# Delay of two parallel pull-ups with skewed inputs

Two equal pull-ups, each of constant current $I$, charge a capacitance $C$ from zero toward the supply voltage $V_{DD}$. They are activated a time $s\ge 0$ apart. Counted from the first activation, the output reaches $V_{DD}/2$ after the delay

$$t_d=\min\left[t_0,\ \frac{t_0+s}{2}\right],\qquad t_0=\frac{C\,V_{DD}}{2I}. \tag{1}$$

### At "two equal pull-ups": the premises

1. The output is one node of voltage $V$, with a constant capacitance $C$ to ground. This $C$ includes the capacitance of both pull-ups, whether they conduct or not.
2. An active pull-up delivers the constant current $I>0$ throughout $0\le V\le V_{DD}/2$. An inactive one delivers none, and no other current enters or leaves the node.
3. Each input is an ideal step that activates its pull-up at once. The first arrives at $t=0$, the second at $t=s\ge0$, and both pull-ups then stay active.
4. The node starts at $V(0)=0$, and $V_{DD}$ is constant.

The delay $t_d$ is defined as the time from the first input to the instant at which $V$ reaches $V_{DD}/2$, called the crossing. Since the pull-ups are equal, naming the earlier one "first" loses no generality. These premises are the range of validity of (1). They ask nothing of the current above $V_{DD}/2$, because the node enters that range after the crossing.

### At "the currents add": the waveform

Let $n(t)$ be the number of active pull-ups, so that $n=1$ for $0\le t<s$ and $n=2$ for $t\ge s$. Kirchhoff's current law at the output, with the capacitor charge $CV$, gives

$$C\,\frac{dV}{dt}=n(t)\,I. \tag{2}$$

The current is bounded, so $V$ is continuous: the second input changes the slope from $I/C$ to $2I/C$ without a jump in voltage. Integrating (2) from $V(0)=0$ gives, up to the crossing,

$$V(t)=\frac{I}{C}\,A(t),\qquad A(t)=\int_0^t n(t')\,dt'=t+\max(0,\ t-s). \tag{3}$$

The quantity $A(t)$ is the sum of the times for which the two pull-ups have conducted. The first contributes $t$. The second contributes $t-s$ once it is active and zero before that.

### At "the single-input delay": where the 2 in $t_0$ comes from

To reach the crossing, the node must receive the charge $CV_{DD}/2$. One pull-up acting alone delivers the charge $It$, so it needs the time $t_0=CV_{DD}/(2I)$. The 2 in this expression comes from the threshold at half the supply. The 2 in $(t_0+s)/2$ will come from the number of pull-ups.

Setting $V(t_d)=V_{DD}/2$ in (3) turns the definition of the delay into

$$A(t_d)=t_0. \tag{4}$$

The crossing thus occurs when the conduction times add up to $t_0$. The function $A$ is continuous, starts at zero and rises with a slope of at least 1, so (4) has one solution and no more.

### At "solve for the delay": two cases, each to be checked

*The second input comes too late.* Suppose $t_d\le s$. Then $A(t_d)=t_d$, and (4) gives $t_d=t_0$. This agrees with the supposition when $s\ge t_0$.

*The second input comes in time.* Suppose $t_d>s$. Then $A(t_d)=2t_d-s$, and (4) gives $t_d=(t_0+s)/2$. This agrees with the supposition when $(t_0+s)/2>s$, that is, when $s<t_0$.

The two conditions cover every $s\ge0$ without overlap, so

$$t_d=\begin{cases}(t_0+s)/2, & 0\le s<t_0,\\ t_0, & s\ge t_0.\end{cases} \tag{5}$$

The first line can be rewritten as $t_d=s+(t_0-s)/2$. At the second input, a lone pull-up would still need the time $t_0-s$. The doubled current cuts this remainder in half, and the time $s$ already spent is unchanged.

### At "min": why the smaller candidate wins

The two candidates in (5) differ by

$$\frac{t_0+s}{2}-t_0=\frac{s-t_0}{2}.$$

This difference is negative for $s<t_0$, where $(t_0+s)/2$ is the delay, and non-negative for $s\ge t_0$, where $t_0$ is the delay. In each range the valid candidate is the smaller one, which proves (1).

The minimum can also be traced to the shape of the waveform. Equation (3) can be written $A(t)=\max(t,\ 2t-s)$, so the waveform is the upper envelope of two rising straight lines. The larger of two quantities reaches a level as soon as either of them does. The crossing of the envelope is therefore the earlier of the crossings of the two lines.

### At "simultaneous switching halves it": what is held fixed

Putting $s=0$ in (1) gives $t_d=t_0/2$. From there the delay rises with slope $1/2$ until $s=t_0$, where the two branches meet, and it is constant beyond. Hence

$$\frac{t_0}{2}\le t_d\le t_0,\qquad t_0-t_d=\max\left(0,\ \frac{t_0-s}{2}\right). \tag{6}$$

The second pull-up saves time when its input arrives within $t_0$ of the first, and the saving falls linearly to zero across that window.

The halving compares one active pull-up with two *at the same capacitance*, as premise 1 requires. Adding a second device to a circuit that had one is a different comparison. Let the external load be $C_L$, and let each device add $C_f>0$. One device then charges $C_L+C_f$, while two simultaneous devices charge $C_L+2C_f$ with twice the current. The ratio of the delays is

$$\frac{C_L+2C_f}{2\,(C_L+C_f)}=\frac12+\frac{C_f}{2\,(C_L+C_f)},$$

which exceeds $1/2$.

### At "from the first input": the choice of time origin

The same crossing, counted from the second input, has the delay

$$t_d-s=\min\left[t_0-s,\ \frac{t_0-s}{2}\right]. \tag{7}$$

This falls with $s$, although $t_d$ does not. It is negative for $s>t_0$, because the first pull-up has then brought about the crossing before the second input arrives. Counted from the mean arrival time $s/2$, the delay is $t_d-s/2=t_0/2$ for every $s\le t_0$.

For arrival times $a_1$ and $a_2$ in either order, put $s=|a_1-a_2|$ and add the earlier arrival time to (1). The crossing then falls at

$$T=\min\left[a_1+t_0,\ a_2+t_0,\ \frac{a_1+a_2+t_0}{2}\right].$$

None of the three entries decreases when an arrival time increases. Postponing an input therefore cannot advance the crossing: the fall of (7) with $s$ comes from moving the origin.

### At "equal": equal currents, unequal charges

For $s\le t_0$ the two pull-ups have delivered, by the crossing,

$$Q_1=I\,t_d=\frac{I\,(t_0+s)}{2},\qquad Q_2=I\,(t_d-s)=\frac{I\,(t_0-s)}{2}. \tag{8}$$

Their sum is $It_0=CV_{DD}/2$, as charge conservation demands. Their difference is $Is$, the charge that the first pull-up delivers before the second starts.

### At "constant current": what this premise decides

Replace the constant current in premise 2 by a function $i(V)$ that is the same for both pull-ups, continuous, and positive on $0\le V\le V_{DD}/2$. Equation (2) becomes $C\,dV/dt=n(t)\,i(V)$. Separating the variables and integrating up to the crossing gives

$$A(t_d)=C\int_0^{V_{DD}/2}\frac{dV}{i(V)}.$$

The right side does not depend on $s$, and it equals the delay with one pull-up, for which $A(t)=t$. This is (4) with a new value of $t_0$, so the minimum formula and the halving carry over. The constant current fixes the value of $t_0$; the dependence on $s$ follows from the equality of the pull-ups. For two switched resistors $R$, for example, $i=(V_{DD}-V)/R$ and the integral gives $t_0=RC\ln 2$.

### At "an output driver": the numbers

Two enabled fingers of a model output driver charge a pad from zero, with $V_{DD}$ = 3.3 V and a total capacitance $C$ = 5 pF that includes both fingers. The pull-down is off. Each finger has an assumed current $I$ = 10 mA, which it holds as long as the voltage across it is at least an assumed 1.2 V. The current is then constant up to a pad voltage of 2.1 V. This lies above the threshold of 1.65 V, so premise 2 is met.

The crossing requires a charge of 8.25 pC, and the single-input delay is $t_0$ = 825.0 ps.

Let the second finger be activated $s$ = 300 ps after the first. The pad first rises at 2.0 V/ns and stands at 0.60 V when the second finger starts. The remaining 1.05 V is covered at 4.0 V/ns in 262.5 ps. The two intervals add up to $t_d$ = 562.5 ps, the value of $(t_0+s)/2$. By (8), the first finger has supplied 5.625 pC and the second 2.625 pC.

Equations (1) and (7) give the following for the same driver at four separations.

| $s$ (ps) | From first input, $t_d$ (ps) | From second input, $t_d-s$ (ps) | $t_d/t_0$ |
|---|---|---|---|
| 0 | 412.5 | 412.5 | 0.500 |
| 300 | 562.5 | 262.5 | 0.682 |
| 600 | 712.5 | 112.5 | 0.864 |
| 1000 | 825.0 | -175.0 | 1.000 |

In the last row $s>t_0$, so the pad crosses the threshold before the second finger starts and the delay is the full 825.0 ps. In the first row the fingers switch together, and the model's delay is half of that, 412.5 ps.

How late can the second finger start and still shorten the delay? The plot shows (1) and (7) against $s$ for this driver, with $C$ = 5 pF, $I$ = 10 mA and $V_{DD}$ = 3.3 V held fixed: $t_d$ rises from $t_0/2$ with slope $1/2$ until $s=t_0$ = 825.0 ps, beyond which the second finger saves no time. The delay counted from the second input falls throughout, because its origin moves, and passes through zero at that same separation.

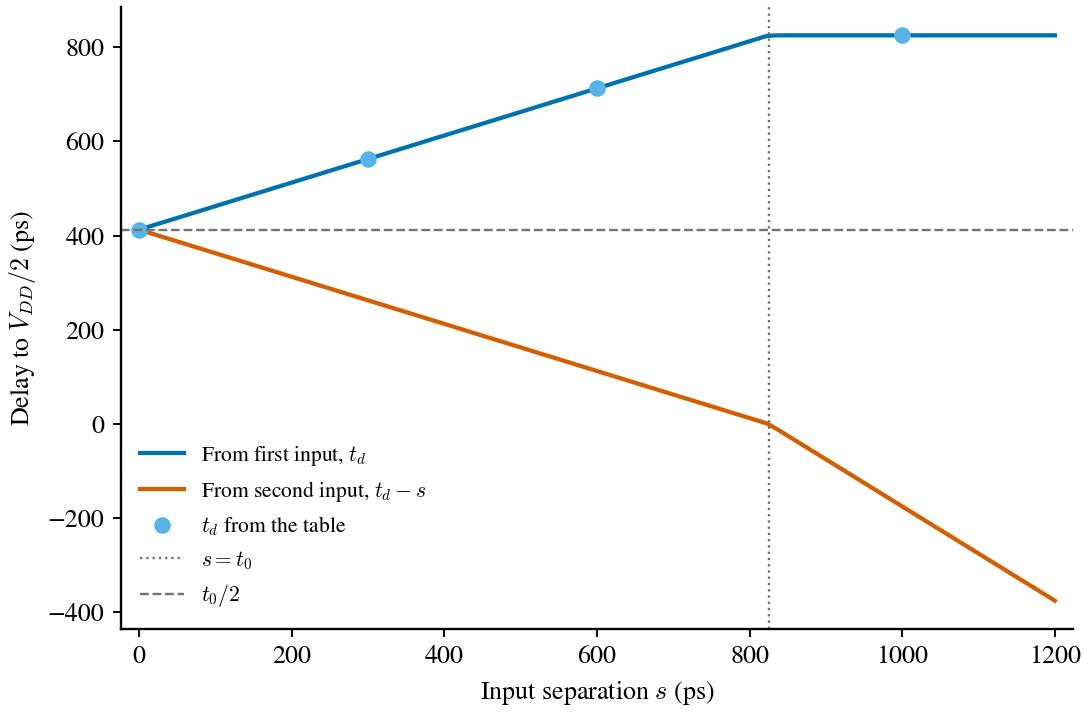

